\section*{Question}

An electron in a surface band with Rashba splitting couples to dispersionless phonons. Units with $\hbar=1$ are used, so that frequencies are energies. The premises are as follows.

\begin{enumerate}
\item The surface has $N_c\to\infty$ cells of area $A$ and holds one electron. For wave vector $\mathbf{k}=(k_x,k_y)$ with $k=|\mathbf{k}|$, its Hamiltonian is the spin matrix
\begin{equation}
h(\mathbf{k})=\frac{k^2}{2m}+\gamma\,(k_y\sigma_x-k_x\sigma_y)+E_0,\qquad E_0=\frac{m\gamma^2}{2},
\end{equation}
with $m>0$ and $\gamma>0$. The constant $E_0$ fixes the zero of energy.
\item Each cell has one phonon mode of energy $\Omega>0$, and the temperature is zero.
\item The coupling is local and independent of spin. With a real energy $g$, the spinor operators $c_{\mathbf{k}}$ and the phonon operators $a_{\mathbf{q}}$, it reads
\begin{equation}
H_{\rm ep}=\frac{g}{\sqrt{N_c}}\sum_{\mathbf{k},\mathbf{q}}\left(c^\dagger_{\mathbf{k}-\mathbf{q}}c_{\mathbf{k}}\,a^\dagger_{\mathbf{q}}+\text{h.c.}\right).
\end{equation}
\item Band states up to an energy $W>4E_0$ are retained. Results are expanded to order $g^2$ at fixed $W$, and the limit $W\to\infty$ is then taken in the coefficient of $g^2$.
\end{enumerate}

Let $Z$ be the weight of the phonon-free component in the normalised polaron state of lowest energy. Let $m_r$ be the radial mass, defined by $1/m_r=d^2E/dK^2$ at the minimum of the polaron energy $E(K)$, where $K$ is the magnitude of the total wave vector. Show that, to order $g^2$,
\begin{equation}
\frac{1}{Z}-1=\frac{m_r}{m}-1=\lambda\left[1+\sqrt{\frac{E_0}{\Omega}}\,\arctan\sqrt{\frac{E_0}{\Omega}}\,\right],\qquad \lambda=\frac{g^2N_0}{\Omega},
\end{equation}
where $N_0=mA/(2\pi)$ is the density of states per spin and per cell at $\gamma=0$. Evaluate the result for a model of the Au(111) surface state with $E_0=2$ meV.

\section*{Solution}

\subsection*{(a) Bare spectrum (3 marks)}

The Pauli matrices anticommute and square to one. Hence
\begin{equation}
(k_y\sigma_x-k_x\sigma_y)^2=k_x^2+k_y^2=k^2,
\end{equation}
and the matrix in the bracket, being traceless, has the eigenvalues $sk$ with $s=\pm1$. The band energies are therefore $k^2/2m+s\gamma k+E_0$. Define $k_0=m\gamma$, so that $E_0=k_0^2/2m$. Completing the square gives
\begin{equation}
\varepsilon_s(k)=\frac{(k+sk_0)^2}{2m}.
\end{equation}
The lower branch, $s=-1$, has its minimum $\varepsilon=0$ on the circle $k=k_0$. The two branches cross at $k=0$, where $\varepsilon=E_0$.

For $k>0$ the projectors on the two eigenstates are
\begin{equation}
P_s(\mathbf{k})=\frac12\left[1+s\,\frac{k_y\sigma_x-k_x\sigma_y}{k}\right].
\end{equation}
The second term changes sign under $\mathbf{k}\to-\mathbf{k}$, so its average over the directions of $\mathbf{k}$ vanishes. The directional average of $P_s$ is thus one half of the unit matrix.

\subsection*{(b) Density of states (4 marks)}

The density of states per cell and per spin is half the sum over the two branches:
\begin{equation}
D(\varepsilon)=\frac12\sum_s A\int\frac{d^2k}{(2\pi)^2}\,\delta(\varepsilon-\varepsilon_s(k))
=\frac{A}{4\pi}\sum_s\int_0^\infty k\,dk\,\delta(\varepsilon-\varepsilon_s(k)).
\end{equation}
Set $p=\sqrt{2m\varepsilon}$. At every root of $\varepsilon_s(k)=\varepsilon$ the slope has the magnitude $|d\varepsilon_s/dk|=p/m$, so each root $k_i$ contributes $k_i m/p$ to the integral.

For $0<\varepsilon<E_0$ one has $p<k_0$. The lower branch has the two roots $k_0+p$ and $k_0-p$, while the upper branch has none, because $k=p-k_0$ would be negative. The roots add up to $2k_0$, and
\begin{equation}
D(\varepsilon)=\frac{A}{4\pi}\,\frac{m}{p}\,2k_0=N_0\frac{k_0}{p}=N_0\sqrt{\frac{E_0}{\varepsilon}}.
\end{equation}

For $\varepsilon>E_0$ the lower branch has the root $k_0+p$ and the upper branch the root $p-k_0$. The roots add up to $2p$, and
\begin{equation}
D(\varepsilon)=\frac{A}{4\pi}\,\frac{m}{p}\,2p=N_0.
\end{equation}
The two expressions agree at the crossing $\varepsilon=E_0$. The square-root divergence at $\varepsilon\to0$ comes from the circle of minima, whose length $2\pi k_0$ stays finite as $p\to0$.

\subsection*{(c) Eliminating the phonon (6 marks)}

The total wave vector $\mathbf{K}$ is conserved. Through one phonon, a state with this wave vector consists of a spinor $u$ without phonons and of spinors $v_{\mathbf{q}}$ in which a phonon $\mathbf{q}$ is present and the electron has the wave vector $\mathbf{K}-\mathbf{q}$. The Schr\"odinger equation becomes
\begin{align}
E\,u&=h(\mathbf{K})\,u+\frac{g}{\sqrt{N_c}}\sum_{\mathbf{q}}v_{\mathbf{q}},\\
E\,v_{\mathbf{q}}&=\left[h(\mathbf{K}-\mathbf{q})+\Omega\right]v_{\mathbf{q}}+\frac{g}{\sqrt{N_c}}\,u,
\end{align}
where the last term is projected on the retained band states. For $K$ near $k_0$ both branches are retained in $u$, because $\varepsilon_+(k_0)=4E_0<W$.

Leaving out states with two or more phonons is justified at order $g^2$. Two-phonon amplitudes are of order $g^2$ relative to $u$. They change $v_{\mathbf{q}}$ at order $g^3$, and hence the first equation at order $g^4$. Their own contribution to the norm is of order $g^4$ as well.

The second equation is solved with the projectors of part (a). With $\mathbf{p}=\mathbf{K}-\mathbf{q}$,
\begin{equation}
v_{\mathbf{q}}=\frac{g}{\sqrt{N_c}}\sum_{s:\,\varepsilon_s(p)\le W}\frac{P_s(\mathbf{p})\,u}{E-\Omega-\varepsilon_s(p)}.
\end{equation}
For $E<\Omega$ every denominator is negative, so no term is singular. Insertion into the first equation leaves
\begin{equation}
\left[E-h(\mathbf{K})-\Sigma(E)\right]u=0.
\end{equation}
The self-energy $\Sigma$ contains a sum over all $\mathbf{q}$, which is a sum over all $\mathbf{p}$ and no longer depends on $\mathbf{K}$. The sum over directions replaces $P_s$ by one half of the unit matrix, and the remaining sum is the one that defines $D$. Therefore $\Sigma$ is a number times the unit matrix:
\begin{equation}
\Sigma(E)=-g^2\int_0^W\frac{D(\varepsilon)\,d\varepsilon}{\Omega+\varepsilon-E}.
\end{equation}
It follows that $u$ is an eigenspinor of $h(\mathbf{K})$. The coupling does not mix the two branches in the phonon-free component.

\subsection*{(d) Weight and radial mass (5 marks)}

Take $u^\dagger u=1$. Because the projectors obey $P_sP_{s'}=\delta_{ss'}P_s$, the norm of the one-phonon part is
\begin{equation}
\sum_{\mathbf{q}}v_{\mathbf{q}}^\dagger v_{\mathbf{q}}
=g^2\int_0^W\frac{D(\varepsilon)\,d\varepsilon}{(\Omega+\varepsilon-E)^2}=-\Sigma'(E),
\end{equation}
where the prime denotes the derivative with respect to $E$. The weight of the phonon-free component is the inverse of the total norm, so that
\begin{equation}
\frac1Z=1-\Sigma'(E).
\end{equation}

For the lower branch the energy $E(K)$ follows from
\begin{equation}
E(K)-\Sigma(E(K))=\frac{(K-k_0)^2}{2m}.
\end{equation}
The left side grows with $E$ for $E<\Omega$, because $1-\Sigma'>1$. The lowest solution thus belongs to the smallest right side, that is, to $K=k_0$. The circle of minima keeps its radius. Differentiating once and twice with respect to $K$ gives
\begin{align}
\left[1-\Sigma'(E)\right]\frac{dE}{dK}&=\frac{K-k_0}{m},\\
\left[1-\Sigma'(E)\right]\frac{d^2E}{dK^2}-\Sigma''(E)\left(\frac{dE}{dK}\right)^2&=\frac1m.
\end{align}
At $K=k_0$ the first line gives $dE/dK=0$, and the second line becomes
\begin{equation}
\frac{m_r}{m}=1-\Sigma'(E_g)=\frac1Z,
\end{equation}
where $E_g=E(k_0)$. The mass enhancement and the inverse weight are equal because $\Sigma$ does not depend on $\mathbf{K}$. The energy depends on $K$ alone, so it is constant along the circle, and the mass found here describes motion across the circle.

\subsection*{(e) The integral (5 marks)}

The lowest energy obeys $E_g=\Sigma(E_g)$ and is of order $g^2$. Since $\Sigma'$ already carries a factor $g^2$, replacing $E_g$ by zero in its argument changes the result at order $g^4$. To order $g^2$, therefore,
\begin{equation}
\frac1Z-1=g^2N_0\left[\int_0^{E_0}\sqrt{\frac{E_0}{\varepsilon}}\,\frac{d\varepsilon}{(\Omega+\varepsilon)^2}+\int_{E_0}^{W}\frac{d\varepsilon}{(\Omega+\varepsilon)^2}\right].
\end{equation}
Call the two integrals $I_1$ and $I_2$. The second is elementary:
\begin{equation}
I_2=\frac{1}{\Omega+E_0}-\frac{1}{\Omega+W}.
\end{equation}
In the first, put $\varepsilon=y^2$, so that $d\varepsilon/\sqrt{\varepsilon}=2\,dy$:
\begin{equation}
I_1=2\sqrt{E_0}\int_0^{\sqrt{E_0}}\frac{dy}{(\Omega+y^2)^2}.
\end{equation}
A primitive of the integrand is
\begin{equation}
\frac{y}{2\Omega(\Omega+y^2)}+\frac{1}{2\Omega^{3/2}}\arctan\frac{y}{\sqrt\Omega}.
\end{equation}
Indeed, its first term has the derivative $(\Omega-y^2)/[2\Omega(\Omega+y^2)^2]$ and its second term the derivative $1/[2\Omega(\Omega+y^2)]$. Their sum is $1/(\Omega+y^2)^2$. The primitive vanishes at $y=0$, and the upper limit gives
\begin{equation}
I_1=\frac{E_0}{\Omega(\Omega+E_0)}+\frac1\Omega\sqrt{\frac{E_0}{\Omega}}\,\arctan\sqrt{\frac{E_0}{\Omega}}.
\end{equation}
The rational terms of $I_1$ and $I_2$ combine to
\begin{equation}
\frac{E_0}{\Omega(\Omega+E_0)}+\frac{1}{\Omega+E_0}=\frac1\Omega.
\end{equation}
With $\lambda=g^2N_0/\Omega$ and $x=\sqrt{E_0/\Omega}$ the sum is
\begin{equation}
\frac1Z-1=\lambda\left[1+x\arctan x-\frac{\Omega}{\Omega+W}\right].
\end{equation}
The last term vanishes for $W\to\infty$. Together with part (d) this yields
\begin{equation}
\boxed{\;\frac1Z-1=\frac{m_r}{m}-1=\lambda\left[1+\sqrt{\frac{E_0}{\Omega}}\,\arctan\sqrt{\frac{E_0}{\Omega}}\,\right]\;}
\end{equation}
to order $g^2$, as was to be shown.

\subsection*{(f) Limits (3 marks)}

Let $F(x)=1+x\arctan x$ be the bracket of the result. For $E_0\to0$ it tends to 1, and the enhancement becomes $\lambda$. Its derivative,
\begin{equation}
F'(x)=\arctan x+\frac{x}{1+x^2},
\end{equation}
is positive for $x>0$. Since $N_0$ does not contain $\gamma$, a larger Rashba splitting at fixed $m$, $A$, $g$ and $\Omega$ raises the mass enhancement.

For $x\to\infty$ use $\arctan x=\pi/2-\arctan(1/x)$. Because $x\arctan(1/x)\to1$, the constant in $F$ cancels, and
\begin{equation}
F(x)-\frac{\pi x}{2}\to0.
\end{equation}
The coefficient of $\lambda$ then grows as $(\pi/2)\sqrt{E_0/\Omega}$. This growth stems from the states below the crossing, since $I_2$ contributes at most $\lambda\Omega/(\Omega+E_0)$ to the enhancement.

The full coefficient $F(x)$ is compared with its two limits, the constant 1 for $x\to0$ and the line $\pi x/2$ for large $x$, in a plot against $x=\sqrt{E_0/\Omega}$, the only parameter on which it depends. The curve stays above both limits and passes smoothly from one to the other. Where the limits cross, at $x=2/\pi$, they give 1, while $F$ is 1.36.

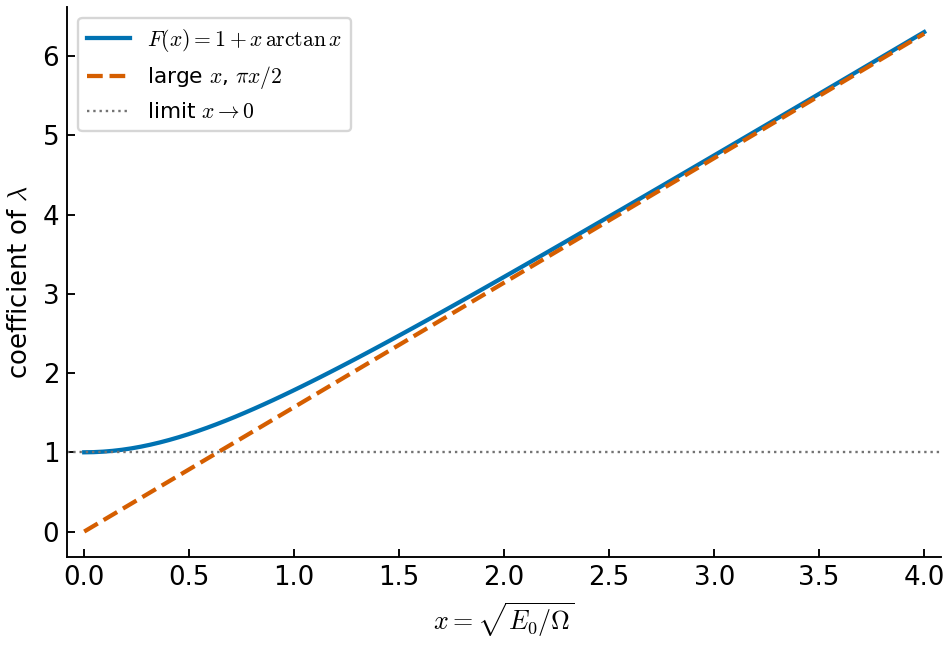

\subsection*{(g) Numerical illustration (2 marks)}

The model of the Au(111) surface state has the given $E_0=2$ meV. The phonon energy $\Omega=10$ meV and the coupling constant $\lambda=0.1$ are assumed parameters. They lead to
\begin{equation}
x=\sqrt{\frac{E_0}{\Omega}}=0.4472,\qquad \arctan x=0.4205,\qquad F(x)=1.188.
\end{equation}
To order $g^2$ the radial mass and the inverse weight are
\begin{equation}
\frac{m_r}{m}=\frac1Z=1+\lambda F(x)=1.119.
\end{equation}
With the same $\lambda$ and $\Omega$ but without Rashba splitting, the ratio would be $1+\lambda=1.100$. The splitting thus increases the mass enhancement $m_r/m-1$ by 18.8 percent. These values belong to the one-electron model with its assumed $\Omega$ and $\lambda$.